Dear colleague,

If each of two manifolds is internally thermal, your absorption spectrum, the temperature and one free-energy difference determine the stimulated-emission cross section. For randomly oriented centres in an isotropic host of known refractive index, they also determine the fluorescence spectrum and the radiative lifetime. I derive these relations below, obtain the Stokes shift from them, and finish with a model of a rare-earth band.

## Premises and conventions

Here $\nu$ is the frequency in cycles per unit time, $\lambda=c/\nu$ the vacuum wavelength and $k$ Boltzmann's constant. Formulas are in SI units.

**Premise 1: the centres.** The sample contains identical, independent centres, each an ion together with the lattice vibrations coupled to it. The stationary states of a centre form a lower manifold $l$, with states $i$ of energy $\varepsilon_i$, and an upper manifold $u$, with states $j$ of energy $E_0+\varepsilon_j$. Each $\varepsilon$ is counted from the lowest state of its own manifold, so $E_0$ separates the two lowest states. Degenerate states are counted one by one. At the frequencies considered, absorption leads from $l$ to $u$ and emission from $u$ to $l$.

**Premise 2: internal equilibrium.** Within each manifold the centres form a Boltzmann mixture, at the same temperature $T$ for both:

$$p_i=\frac{e^{-\varepsilon_i/kT}}{Z_l},\qquad p_j=\frac{e^{-\varepsilon_j/kT}}{Z_u},\tag{1}$$

with $Z_l=\sum_i e^{-\varepsilon_i/kT}$ and $Z_u=\sum_j e^{-\varepsilon_j/kT}$. The number densities $N_l$ and $N_u$ of centres in the two manifolds are arbitrary, so your pump may set their ratio.

**Premise 3: weak coupling to light.** Transition rates follow from Fermi's golden rule for one-photon processes. All line broadening is contained in the energies of the states $i$ and $j$, which lie densely enough to make the spectra smooth.

**Premise 4: the host.** The host is transparent, nonmagnetic and isotropic, with real index $n(\nu)$ and group velocity $v_g=c/(n+\nu\,dn/d\nu)$. Its volume $V$ is large enough for the optical modes to form a continuum.

## The two cross sections

Take one mode of frequency $\nu$, with a given direction and polarization, and let $a$ be its annihilation operator. An interaction that is linear in the field and Hermitian has the form

$$H'=V^{-1/2}\left(Ma+M^\dagger a^\dagger\right),\tag{2}$$

where $M$ acts on the centre. If the mode holds $m$ photons, the matrix element for absorption $i\to j$ is $\sqrt{m/V}\,M_{ji}$, and that for emission $j\to i$ is $\sqrt{(m+1)/V}\,M_{ji}^*$. With the transition energy $E_{ji}=E_0+\varepsilon_j-\varepsilon_i$, the golden rule gives

$$W_{i\to j}=\frac{2\pi}{\hbar}\frac{m}{V}|M_{ji}|^2\,\delta(E_{ji}-h\nu),$$

$$W_{j\to i}=\frac{2\pi}{\hbar}\frac{m+1}{V}|M_{ji}|^2\,\delta(E_{ji}-h\nu).$$

In the second rate the term in $m$ is stimulated emission and the remaining term is spontaneous emission.

I define a cross section as the induced rate per centre in the initial manifold, divided by the photon flux density $mv_g/V$. Averaging over initial states with (1) and summing over final states gives

$$\begin{aligned}\sigma_a(\nu)&=\frac{2\pi}{\hbar v_g}\sum_{i,j}p_i\,|M_{ji}|^2\,\delta(E_{ji}-h\nu),\\ \sigma_e(\nu)&=\frac{2\pi}{\hbar v_g}\sum_{i,j}p_j\,|M_{ji}|^2\,\delta(E_{ji}-h\nu).\end{aligned}\tag{3}$$

The two sums run over the same pairs of states with the same matrix elements, and they differ in the weights $p_i$ and $p_j$.

## The McCumber relation

The delta function restricts both sums to pairs with $\varepsilon_j-\varepsilon_i=h\nu-E_0$. For each such pair, (1) gives

$$\frac{p_j}{p_i}=\frac{Z_l}{Z_u}\,e^{-(\varepsilon_j-\varepsilon_i)/kT}=\frac{Z_l}{Z_u}\,e^{(E_0-h\nu)/kT}.\tag{4}$$

The right side contains neither $i$ nor $j$. When you substitute (4) into the second line of (3), this factor comes out of the sum, and what remains is $\sigma_a$:

$$\boxed{\sigma_e(\nu)=\sigma_a(\nu)\,\frac{Z_l}{Z_u}\,\exp\!\left(\frac{E_0-h\nu}{kT}\right)}\tag{5}$$

This is the McCumber relation. Its derivation used no particular line shape or set of matrix elements, and it holds mode by mode, so the two cross sections must refer to the same direction and polarization.

The free energies of a centre in the two manifolds are $-kT\ln Z_l$ and $E_0-kT\ln Z_u$. Their difference is

$$\mu=E_0+kT\ln\frac{Z_l}{Z_u},\tag{6}$$

and in terms of it (5) reads

$$\sigma_e(\nu)=\sigma_a(\nu)\,e^{(\mu-h\nu)/kT}.\tag{7}$$

Wherever $\sigma_a$ is nonzero, emission therefore exceeds absorption for $h\nu<\mu$, equals it at $h\nu=\mu$, and falls below it for $h\nu>\mu$.

The partition functions include the vibrations. Suppose in addition that each energy is the sum of an electronic energy, that of a Stark level, and a vibrational energy, with the same set of vibrational energies for all Stark levels of both manifolds. Each $Z$ is then an electronic sum times a common vibrational factor, which cancels in (5). In that case you may compute $Z_l/Z_u$ from the Stark levels alone, and $E_0$ is the zero-phonon energy between the lowest Stark levels.

## Gain and the equilibrium limit

The gain per unit length is stimulated emission minus absorption. By (7) it is

$$g=N_u\sigma_e-N_l\sigma_a=N_l\sigma_a\left[e^{(\Delta-h\nu)/kT}-1\right],\tag{8}$$

where $\Delta=\mu+kT\ln(N_u/N_l)$. The band thus amplifies at photon energies below $\Delta$ and absorbs above it. Setting $g=0$ gives the excited fraction $N_u/(N_l+N_u)$ needed for transparency at frequency $\nu$:

$$f_{\rm tr}=\frac{\sigma_a}{\sigma_a+\sigma_e}=\frac{1}{1+e^{(\mu-h\nu)/kT}}.\tag{9}$$

Summing the golden-rule rates over the centres in $V$, the mean photon number of a mode that exchanges energy with the centres alone obeys

$$\frac{dm}{dt}=v_g\left[N_u\sigma_e\,(m+1)-N_l\sigma_a\,m\right].$$

For $h\nu>\Delta$ its stationary value is $m=1/[e^{(h\nu-\Delta)/kT}-1]$. If the manifolds are also in equilibrium with each other, then $N_u/N_l=e^{-\mu/kT}$, so $\Delta=0$ and $m$ is Planck's occupation number.

## The Kennard–Stepanov relation

From here on I take linearly polarized modes and assume that the centres are oriented at random, so that the cross sections, averaged over orientation, are independent of the direction of propagation and of the direction of linear polarization. Equation (7) survives this average because its factor is the same for each orientation.

The spontaneous rate into one mode equals the stimulated rate at $m=1$, which is $v_g\sigma_e/V$. To count the modes, write the magnitude of the wave vector as $Q=2\pi n\nu/c$, so that $dQ/d\nu=2\pi/v_g$. With two orthogonal linear polarizations, the number of modes in $d\nu$ is

$$2\cdot\frac{4\pi Q^2\,dQ}{(2\pi)^3/V}=V\,\frac{8\pi n^2\nu^2}{c^2v_g}\,d\nu .$$

Let $F(\nu)\,d\nu$ be the number of photons that an excited centre emits spontaneously per unit time into $d\nu$, summed over directions and polarizations. It is the rate per mode times the number of modes, and in this product both $V$ and $v_g$ cancel:

$$F(\nu)=\frac{8\pi n^2\nu^2}{c^2}\,\sigma_e(\nu).\tag{10}$$

Inserting (7) gives the Kennard–Stepanov relation,

$$\boxed{F(\nu)=\frac{8\pi}{c^2}\,e^{\mu/kT}\,n^2\nu^2\,\sigma_a(\nu)\,e^{-h\nu/kT}}\tag{11}$$

The factor $e^{\mu/kT}$ is independent of frequency, so the shape of the fluorescence follows from $\sigma_a$, $n$ and $T$ without knowledge of the level scheme. Nonradiative decay that preserves premise 2 changes $N_u$ and hence the brightness, but leaves this shape unchanged.

If your signal is proportional to $F$, which presumes a calibrated detector and no reabsorption, you can test the premises with

$$\ln\frac{F(\nu)}{n^2\nu^2\sigma_a(\nu)}=\text{const}-\frac{h\nu}{kT},\tag{12}$$

where the constant absorbs the choice of units. A plot against $h\nu$ must be a straight line of slope $-1/kT$. Curvature, or a slope that disagrees with the sample temperature, implies that at least one premise fails.

For a spectrum recorded per unit wavelength, multiply (10) by $|d\nu/d\lambda|=c/\lambda^2$. The photon spectrum becomes $8\pi c\,n^2\sigma_e/\lambda^4$, and the power spectrum, with a further factor $hc/\lambda$, is proportional to $n^2\sigma_e/\lambda^5$.

Integrating (11) over the band gives the radiative decay rate,

$$\frac{1}{\tau_r}=\frac{8\pi}{c^2}\,e^{\mu/kT}\int n^2\nu^2\,\sigma_a(\nu)\,e^{-h\nu/kT}\,d\nu .\tag{13}$$

You can therefore obtain $\tau_r$ from a known $\mu$, or solve (13) for $\mu$ when $\tau_r$ is known.

## Reduced bands and the Stokes shift

I now add the premises that the transitions are electric-dipole transitions and that $n$ is constant across the band, so that $v_g=c/n$. Equating the vacuum energy of a mode to $h\nu/2$ gives a root-mean-square electric field $\sqrt{(h\nu/V)/(2\epsilon_0n^2)}$. Hence

$$|M_{ji}|^2=\frac{h\nu}{2\epsilon_0n^2}\,|d_{ji}|^2 ,$$

where $d_{ji}$ is the dipole matrix element along the polarization, including any local-field factor, and is taken to be independent of $\nu$. Its square is understood as averaged over orientation.

With $E=h\nu$, define the reduced absorption band $S_a(E)=\sum_{i,j}p_i|d_{ji}|^2\delta(E_{ji}-E)$, and the reduced emission band $S_e(E)$ as the same sum with $p_j$ in place of $p_i$. Equations (3) and (10) become

$$\sigma_{a,e}=\frac{2\pi^2\nu}{\epsilon_0nc}\,S_{a,e},\qquad F=\frac{16\pi^3n\nu^3}{\epsilon_0c^3}\,S_e .\tag{14}$$

Up to constants, you obtain the reduced bands from your data as $\sigma_a/\nu$ and $F/\nu^3$. By (7) they satisfy

$$S_e(E)=S_a(E)\,e^{(\mu-E)/kT}.\tag{15}$$

I define the Stokes shift as $\bar E_a-\bar E_e$, the difference between the mean energies of the two reduced bands. To evaluate it, introduce

$$Y(b)=\int S_a(E)\,e^{-bE}\,dE ,$$

and assume that this integral and its first two derivatives converge for $0\le b\le1/kT$. The normalized distribution $S_ae^{-bE}/Y$ has the shape of the absorption band at $b=0$ and, by (15), that of the emission band at $b=1/kT$. Differentiation under the integral gives its mean and its variance:

$$\bar E(b)=-\frac{d\ln Y}{db},\qquad s^2(b)=\frac{d^2\ln Y}{db^2}=-\frac{d\bar E}{db}.$$

Integrating the last equality from $0$ to $1/kT$ yields

$$\bar E_a-\bar E_e=\int_0^{1/kT}s^2(b)\,db .\tag{16}$$

Since a variance cannot be negative, neither can this shift.

Now let $S_a$ be a Gaussian of mean $\bar E_a$ and variance $s^2$, extended over the whole energy axis. Completing the square in the exponent of (15) gives

$$-\frac{(E-\bar E_a)^2}{2s^2}+\frac{\mu-E}{kT}=-\frac{(E-\bar E_a+s^2/kT)^2}{2s^2}+\frac{\mu-\bar E_a}{kT}+\frac{s^2}{2(kT)^2}.$$

The last two terms are independent of $E$. The reduced emission band is therefore a Gaussian of the same variance, displaced by

$$\boxed{\bar E_a-\bar E_e=\frac{s^2}{kT}}\tag{17}$$

In terms of the full width at half maximum, $\Gamma=s\sqrt{8\ln2}$, the shift is $\Gamma^2/(8\ln2\;kT)$. The two constant terms fix the ratio of emission area to absorption area as $\exp\{[\mu-(\bar E_a+\bar E_e)/2]/kT\}$. For Gaussian bands of equal area, $\mu$ thus lies midway between the two maxima.

## A model of a rare-earth band

For a band of the kind of the 2000 nm band of Ho³⁺ in YLF, I take a model ion in the isotropic host of premise 4. All its parameters are assumed, so the results belong to the model and are no data on that crystal. Energies are quoted as wavenumbers $E/hc$.

The lower manifold has five nondegenerate Stark levels $\alpha D_l$, with $\alpha=0,\dots,4$ and $D_l$ = 80 cm⁻¹. The upper one has four, at $E_0+\beta D_u$, with $\beta=0,\dots,3$, $D_u$ = 30 cm⁻¹ and $E_0$ = 5150 cm⁻¹. Each pair of levels has the same root-mean-square dipole component $d$ = 0.01 debye, and the index is $n$ = 1.45.

The lines are broadened by one vibrational coordinate $q$, treated classically, with potential $Kq^2/2$ in the lower manifold and $K(q-q_0)^2/2$ in the upper. Transitions occur at fixed $q$, and I assume a relaxation energy $\Lambda=Kq_0^2/2$ of 5 cm⁻¹. With $E_{\beta\alpha}=E_0+\beta D_u-\alpha D_l$, the transition energy is $E_{\beta\alpha}+\Lambda-Kq_0q$.

The thermal distribution of $q$ is Gaussian with variance $kT/K$, centred on $0$ in the lower manifold and on $q_0$ in the upper. Each line is therefore a Gaussian of variance $Kq_0^2kT=2\Lambda kT$, centred on $E_{\beta\alpha}+\Lambda$ in absorption and on $E_{\beta\alpha}-\Lambda$ in emission. Its own shift, $2\Lambda$, agrees with (17). Writing $G$ for the normalized Gaussian of zero mean and this variance, and $p_\alpha$, $p_\beta$ for the Boltzmann weights of the Stark levels, I obtain

$$\begin{aligned}S_a&=d^2\sum_{\alpha,\beta}p_\alpha\,G(E-E_{\beta\alpha}-\Lambda),\\ S_e&=d^2\sum_{\alpha,\beta}p_\beta\,G(E-E_{\beta\alpha}+\Lambda).\end{aligned}\tag{18}$$

These two bands have been constructed without use of (5), so they provide a check on it.

At $T$ = 300 K, where $kT$ corresponds to 208.5 cm⁻¹, the Stark sums are $Z_l$ = 2.677 and $Z_u$ = 3.265. The two wells have equal curvature, so their vibrational factors cancel. Equation (6) puts the crossing of the cross sections at 5109 cm⁻¹, or 1957 nm, which is 41.4 cm⁻¹ below $E_0$. In the table, $\sigma_a$ and the direct $\sigma_e$ come from (14) and (18), and $f_{\rm tr}$ comes from (9).

| Wavenumber (cm⁻¹) | $\lambda$ (nm) | $\sigma_a$ (cm²) | $\sigma_e$, direct (cm²) | $\sigma_e$ from (5) (cm²) | $f_{\rm tr}$ |
|---|---|---|---|---|---|
| 4850 | 2062 | 1.04 × 10⁻²¹ | 3.58 × 10⁻²¹ | 3.58 × 10⁻²¹ | 0.224 |
| 5000 | 2000 | 3.20 × 10⁻²¹ | 5.38 × 10⁻²¹ | 5.38 × 10⁻²¹ | 0.373 |
| 5150 | 1942 | 6.28 × 10⁻²¹ | 5.15 × 10⁻²¹ | 5.15 × 10⁻²¹ | 0.549 |
| 5300 | 1887 | 1.07 × 10⁻²¹ | 4.28 × 10⁻²² | 4.28 × 10⁻²² | 0.715 |

The two emission columns agree. With $F$ taken from (14) and (18), the slope of (12) between the first and last rows returns a temperature of 300 K. Integrating over photon energies from $E_0-4kT$ to $E_0+3kT$, I find from the absorption band and (13) a radiative lifetime of 11.5 ms, in agreement with the summed spontaneous rates of the twenty lines.

The cross sections $\sigma_a$ and $\sigma_e$ of the model, computed from (14) and (18) at $T$ = 300 K, are plotted against wavenumber, with the four tabulated values from (5) as points on the direct emission curve. You can see that the curves cross once, at $\mu/hc$ = 5109 cm⁻¹, which lies 41.4 cm⁻¹ below $E_0/hc$. Emission exceeds absorption at lower wavenumbers and falls below it at higher ones, as (7) requires.

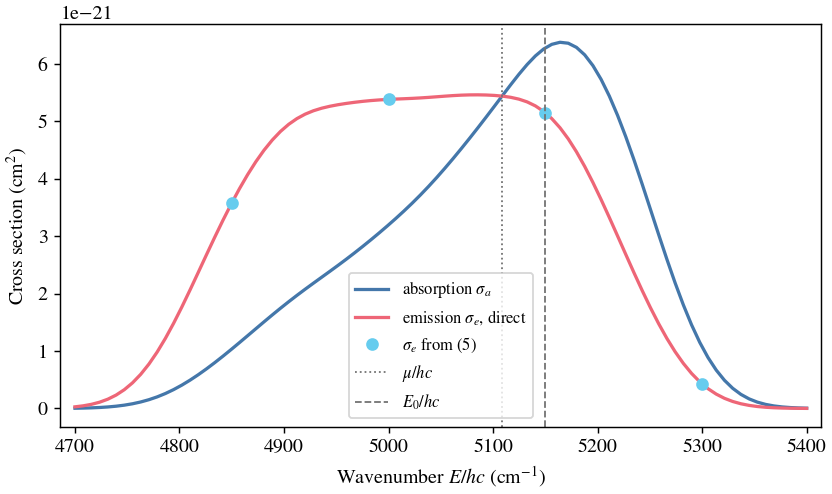

The reduced bands have their means at 5097.8 cm⁻¹ in absorption and 5024.6 cm⁻¹ in emission, a Stokes shift of 73.2 cm⁻¹. For the absorption band in (18), the integral $Y$ factorizes:

$$Y(b)\propto e^{-b(E_0+\Lambda)+b^2\Lambda kT}\sum_\alpha e^{-\alpha D_l(1/kT-b)}\sum_\beta e^{-b\beta D_u}.$$

Inserting the second derivative of its logarithm into (16) gives 73.2 cm⁻¹, the same shift.

The standard deviations of the two bands are 118 cm⁻¹ in absorption and 126 cm⁻¹ in emission. Since they differ, the band as a whole is not Gaussian, although each of its lines is. If you applied (17) to it, you would obtain 66.6 cm⁻¹ from the absorption variance and 76.7 cm⁻¹ from the emission variance, one below and one above the model's Stokes shift of 73.2 cm⁻¹.